\section*{Converting residual Cu$_6$Sn$_5$ into Cu$_3$Sn}

A bond starts this guide with its tin already used up. Its layers, in order, are
\[
\mathrm{Cu}\;|\;\mathrm{Cu_3Sn}\;|\;\mathrm{Cu_6Sn_5}\;|\;\mathrm{Cu_3Sn}\;|\;\mathrm{Cu}.
\]
The goal is the time $t_f$ at which the middle layer vanishes. The following premises hold throughout.
\begin{itemize}
\item The layers are flat, the stack is symmetric about its middle plane, and the bonded area is constant.
\item Both compounds have fixed composition.
\item Cu is the one mobile species. The Sn atoms of Cu$_3$Sn form the frame in which fluxes are measured.
\item Temperature and pressure are constant, copper does not run out, and both boundaries of each Cu$_3$Sn layer are in local equilibrium.
\end{itemize}

Each side of the middle plane has a Cu$_3$Sn layer of thickness $x$, with initial value $x_0$ and final value $x_f$. It also has a half-layer of Cu$_6$Sn$_5$ of thickness $y$, initially $y_0$. The full middle layer is therefore $2y$ thick. The molar volumes per formula unit are $V$ for Cu$_3$Sn and $V_6$ for Cu$_6$Sn$_5$. The flux $J$ is in moles of Cu per area and time, positive from copper towards the middle plane.

\subsection*{Problem 1: How much copper does new Cu$_3$Sn cost?}

Balance the conversion reaction, locate the boundary where Cu$_3$Sn forms, and relate its growth rate $dx/dt$ to $J$.

\paragraph{Stop and predict.} Copper enters the Cu$_3$Sn layer at one boundary and leaves it at the other. At which of the two does the layer grow?

\paragraph{Solution.} One formula unit of Cu$_6$Sn$_5$ holds five Sn atoms, enough for five units of Cu$_3$Sn. These need fifteen Cu atoms, and six are already present. The reaction is
\begin{equation}
\mathrm{Cu_6Sn_5}+9\,\mathrm{Cu}\longrightarrow 5\,\mathrm{Cu_3Sn}.
\label{eq:reaction}
\end{equation}

New Cu$_3$Sn needs both elements. At the copper boundary no Sn arrives, because Sn does not move, so no Cu$_3$Sn forms there. At the inner boundary Sn is present in Cu$_6$Sn$_5$ and Cu arrives by diffusion. The layer grows at the inner boundary.

The arriving copper has no other destination. The Cu$_6$Sn$_5$ layer cannot store it, since its composition is fixed, and by symmetry no copper crosses the middle plane. All of $J$ is thus spent in reaction~\eqref{eq:reaction}.

A thickness increment $dx$ contains $dx/V$ moles of Cu$_3$Sn per area. Each mole costs $9/5$ moles of arriving Cu, so
\begin{equation}
J\,dt=\frac{9}{5}\,\frac{dx}{V},
\qquad
\frac{dx}{dt}=\frac{5}{9}\,V J .
\label{eq:growth}
\end{equation}

The factor is $5/9$, not $1/3$: the three Cu atoms in a unit of Cu$_3$Sn do not all come through the layer, because Cu$_6$Sn$_5$ supplies $6/5$ of an atom per unit.

\subsection*{Problem 2: Why is the flux $P/x$?}

Let the copper flux obey the linear law
\begin{equation}
J=-\frac{3}{V}\,\frac{D}{RT}\,\frac{d\mu}{dz},
\label{eq:linear}
\end{equation}
where $z$ runs from the copper boundary to the inner boundary, $\mu$ is the chemical potential of Cu, $3/V$ is the molar concentration of Cu in Cu$_3$Sn, and $D$ is a constant diffusion coefficient defined by this law. Show that $J=P/x$ and express $P$ through the affinity $A$ of reaction~\eqref{eq:reaction}. The affinity is the Gibbs energy of the reactants minus that of the products, with copper as the pure metal.

\paragraph{Stop and predict.} As the layer thickens, does the drop in $\mu$ across it grow, shrink or stay the same?

\paragraph{Solution.} Fixed composition means that no point in the Cu$_3$Sn layer gains or loses copper. Conservation of Cu then makes $J$ independent of $z$, and \eqref{eq:linear} makes the gradient of $\mu$ independent of $z$ too. If $\mu_{\mathrm{Cu}}$ is the value at the copper boundary and $\mu_i$ that at the inner one,
\begin{equation}
J=\frac{3D}{VRT}\,\frac{\mu_{\mathrm{Cu}}-\mu_i}{x}.
\label{eq:drop}
\end{equation}

Local equilibrium fixes both end values. The first is the chemical potential of pure copper. At the inner boundary the two compounds coexist, so reaction~\eqref{eq:reaction} is in balance there. With molar Gibbs energies $G_6$ and $G_3$ per formula unit,
\begin{equation}
G_6+9\mu_i=5G_3 .
\end{equation}

The affinity is measured with pure copper instead:
\begin{equation}
A=G_6+9\mu_{\mathrm{Cu}}-5G_3=9\,(\mu_{\mathrm{Cu}}-\mu_i).
\label{eq:affinity}
\end{equation}

The drop in $\mu$ is therefore $A/9$ at every thickness. It stays the same while the path lengthens. Substitution in \eqref{eq:drop} gives
\begin{equation}
J=\frac{P}{x},
\qquad
P=\frac{DA}{3VRT}.
\label{eq:P}
\end{equation}

The coefficient $P$ has the unit mol/(m\,s). A positive $A$ gives a positive $P$, so copper flows towards Cu$_6$Sn$_5$ and the conversion runs forward.

\subsection*{Problem 3: How long does growth from $x_0$ to $x_f$ take?}

Combine the growth rate with the flux and integrate.

\paragraph{Stop and predict.} Two equal increments of thickness are added one after the other. Which takes longer?

\paragraph{Solution.} Equations \eqref{eq:growth} and \eqref{eq:P} give
\begin{equation}
\frac{dx}{dt}=\frac{5VP}{9x}.
\label{eq:ode}
\end{equation}

The rate falls as $x$ rises, so the second increment takes longer. Separating the variables,
\begin{equation}
t_f=\int_{x_0}^{x_f}\frac{9x}{5VP}\,dx ,
\end{equation}
and the integral of $x$ is $(x_f^2-x_0^2)/2$. Hence
\begin{equation}
\boxed{\,t_f=\frac{9\,(x_f^2-x_0^2)}{10\,VP}\,}
\label{eq:time}
\end{equation}

Stopping the same integral at an earlier time $t$ gives the thickness during the anneal:
\begin{equation}
x(t)=\sqrt{x_0^2+\frac{10}{9}\,VP\,t}.
\label{eq:xt}
\end{equation}

Inserting $P$ from \eqref{eq:P} puts the result in terms of $D$ and $A$:
\begin{equation}
t_f=\frac{27\,RT\,(x_f^2-x_0^2)}{10\,DA}.
\label{eq:timeDA}
\end{equation}

At given thicknesses, $D$ and $A$, the molar volume has cancelled. A larger $V$ makes each mole of product thicker, but it also dilutes the copper that carries the flux.

\subsection*{Problem 4: What fixes the final thickness?}

Find $x_f$ from the starting layers. Then rewrite $t_f$ as a copper demand divided by a flux.

\paragraph{Stop and predict.} Cu$_3$Sn takes up the tin of the half-layer $y_0$. Is the gain in thickness $x_f-x_0$ equal to $y_0$?

\paragraph{Solution.} Tin is conserved on each side. The half-layer contains $y_0/V_6$ moles of Cu$_6$Sn$_5$ per area, and each mole becomes five moles of Cu$_3$Sn. Therefore
\begin{equation}
x_f=x_0+5\,\frac{V}{V_6}\,y_0 .
\label{eq:xf}
\end{equation}

The gain equals $y_0$ if $V/V_6=1/5$. Otherwise the two differ, because the added copper changes the volume that holds the same tin.

A copper count checks this result. The new Cu$_3$Sn contains $3(x_f-x_0)/V=15y_0/V_6$ moles of Cu per area. Of these, $6y_0/V_6$ were in Cu$_6$Sn$_5$ at the start. The rest came through the layer:
\begin{equation}
n=\frac{9y_0}{V_6}.
\label{eq:n}
\end{equation}

Now factor the difference of squares in \eqref{eq:time} as $(x_f-x_0)(x_f+x_0)$ and replace the first factor by \eqref{eq:xf}:
\begin{equation}
t_f=\frac{9y_0}{V_6}\,\frac{x_0+x_f}{2P}
=\frac{n}{P/\bar{x}},
\qquad \bar{x}=\frac{x_0+x_f}{2}.
\label{eq:mean}
\end{equation}

The conversion lasts as long as it would if the whole copper demand $n$ passed through a layer of constant thickness $\bar{x}$.

\paragraph{Stop and predict.} Both starting thicknesses, $x_0$ and $y_0$, are doubled. What happens to $t_f$?

By \eqref{eq:xf}, $x_f$ doubles as well. In \eqref{eq:mean} the demand doubles and the mean path doubles, so the time is multiplied by four.

\subsection*{Problem 5: Half converted, or half supplied}

(a) Find the time $t_{1/2}$ at which half of the Cu$_6$Sn$_5$ is left, as a fraction of $t_f$. (b) Replace one copper layer and its Cu$_3$Sn by an inert wall that passes neither element. The Cu$_6$Sn$_5$ layer keeps its full thickness $2y_0$. By what factor does the conversion time rise?

\paragraph{Stop and predict.} For (a), choose between less than half of $t_f$, half, and more than half. For (b), choose between a factor of two and something larger.

\paragraph{Solution of (a).} Tin conservation up to an intermediate time gives
\begin{equation}
y(t)=y_0-\frac{1}{5}\,\frac{V_6}{V}\,\bigl[x(t)-x_0\bigr].
\label{eq:yt}
\end{equation}

The residue falls linearly with $x$, so half is left when $x=\bar{x}$. Equation~\eqref{eq:time} with $\bar{x}$ in place of $x_f$, divided by $t_f$, gives
\begin{equation}
\frac{t_{1/2}}{t_f}=\frac{\bar{x}^2-x_0^2}{x_f^2-x_0^2}
=\frac{3x_0+x_f}{4\,(x_0+x_f)} .
\label{eq:half}
\end{equation}

This is below $1/2$ whenever $x_f>x_0$. The first half converts faster because its copper crosses a thinner layer.

\paragraph{Solution of (b).} No copper crosses the wall, so the copper that arrives at the remaining inner boundary is again spent there. The growth law~\eqref{eq:ode} stays valid. One Cu$_3$Sn layer now has to take up all the tin of the middle layer, and its thickness gain is $2(x_f-x_0)$, where $x_f$ is still the two-sided value from \eqref{eq:xf}. It ends at $2x_f-x_0$. The ratio of the times is
\begin{equation}
\frac{t_{\mathrm{one}}}{t_f}
=\frac{(2x_f-x_0)^2-x_0^2}{x_f^2-x_0^2}
=\frac{4x_f}{x_0+x_f}.
\label{eq:one}
\end{equation}

For $x_f>x_0>0$ this lies between 2 and 4. The demand on the single supply doubles, which gives the factor of two. The longer path supplies the rest.

\subsection*{Problem 6: A Cu/Sn/Cu wafer bond at 300~$^\circ$C}

A model wafer bond is annealed at 300~$^\circ$C after its tin has gone. Each Cu$_3$Sn layer is 1~$\mu$m thick, the Cu$_6$Sn$_5$ layer between them is 4~$\mu$m thick, and 5~$\mu$m of copper is left on each side. The model uses these assumed parameters:
\begin{itemize}
\item molar volumes of 35~cm$^3$/mol for Cu$_3$Sn, 120~cm$^3$/mol for Cu$_6$Sn$_5$ and 7~cm$^3$/mol for Cu;
\item a diffusion coefficient $D$ of 1000~nm$^2$/s;
\item an affinity $A$ of 70~kJ per mole of reaction~\eqref{eq:reaction}.
\end{itemize}
Find the conversion time, check the copper supply, and follow the progress of the anneal.

\paragraph{Stop and predict.} Which thickness of Cu$_6$Sn$_5$ belongs in \eqref{eq:xf}: the full layer or half of it?

\paragraph{Solution.} Two copper layers share the work, so each side converts half of the middle layer: $y_0$ is 2~$\mu$m.

\emph{Final thickness.} Equation~\eqref{eq:xf} gives $x_f$ as 3.92~$\mu$m on each side.

\emph{Copper supply.} By \eqref{eq:n}, each side loses a copper thickness
\begin{equation}
w=\frac{9V_{\mathrm{Cu}}}{V_6}\,y_0,
\label{eq:w}
\end{equation}
where $V_{\mathrm{Cu}}$ is the molar volume of Cu. This is 1.05~$\mu$m, less than the 5~$\mu$m present. The premise that copper does not run out is met.

\emph{Transport coefficient.} The absolute temperature is 573.15~K. Equation~\eqref{eq:P} then gives the product $VP$ as 4900~nm$^2$/s.

\emph{Conversion time.} Equation~\eqref{eq:time} gives a $t_f$ of 2640~s, or 43.9~minutes.

\paragraph{Stop and predict.} Divide the conversion into four equal parts of Cu$_6$Sn$_5$. Before reading the table, rank the four waiting times.

For a converted fraction $f$ the layer thickness is $x_0+f(x_f-x_0)$, and \eqref{eq:time} with this thickness as its upper limit gives the elapsed time.

\begin{center}
\begin{tabular}{ccc}
\hline
Converted fraction $f$ & Cu$_3$Sn per side ($\mu$m) & Elapsed time (minutes)\\
\hline
1/4 & 1.73 & 6.10\\
1/2 & 2.46 & 15.5\\
3/4 & 3.19 & 28.1\\
1 & 3.92 & 43.9\\
\hline
\end{tabular}
\end{center}

Each quarter takes longer than the one before. Half of the phase is gone after a fraction 0.352 of the total time, in agreement with \eqref{eq:half}.

If an inert wall replaced one copper layer and its Cu$_3$Sn, \eqref{eq:one} would multiply the time by 3.19, to 140~minutes. The remaining copper would lose 2.10~$\mu$m, which its supply still covers.

With copper from both sides the Cu$_6$Sn$_5$ is gone at $t_f$, whereas with an inert wall on one side half of it is still left at that time. The plot shows the full remaining thickness of Cu$_6$Sn$_5$ against annealing time for both cases, at 300~$^\circ$C with $x_0$ of 1~$\mu$m, a starting Cu$_6$Sn$_5$ thickness of 4~$\mu$m, and the assumed $D$ of 1000~nm$^2$/s and $A$ of 70~kJ/mol. Both curves flatten as the Cu$_3$Sn thickens, until the residue reaches zero.

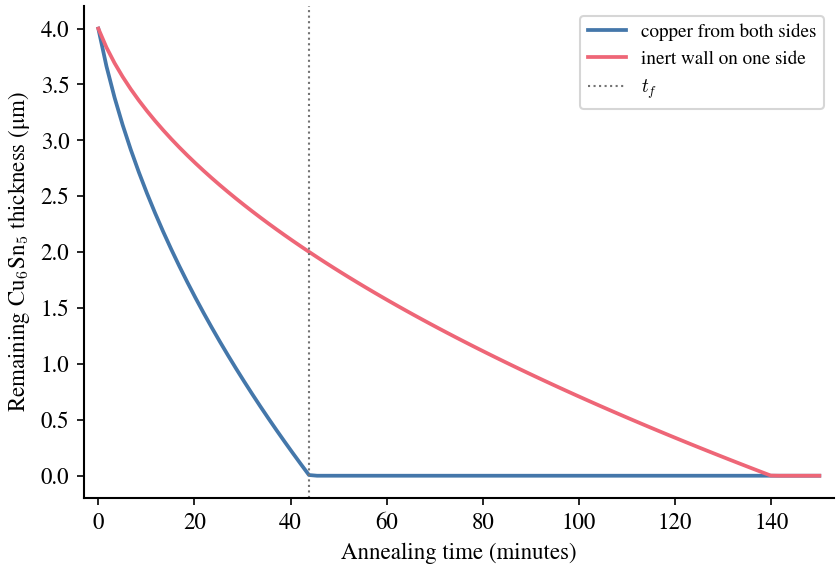

These times belong to the model with its assumed parameters. For another value of $D$ or $A$ at the same temperature and thicknesses, \eqref{eq:timeDA} rescales them in inverse proportion to the product $DA$.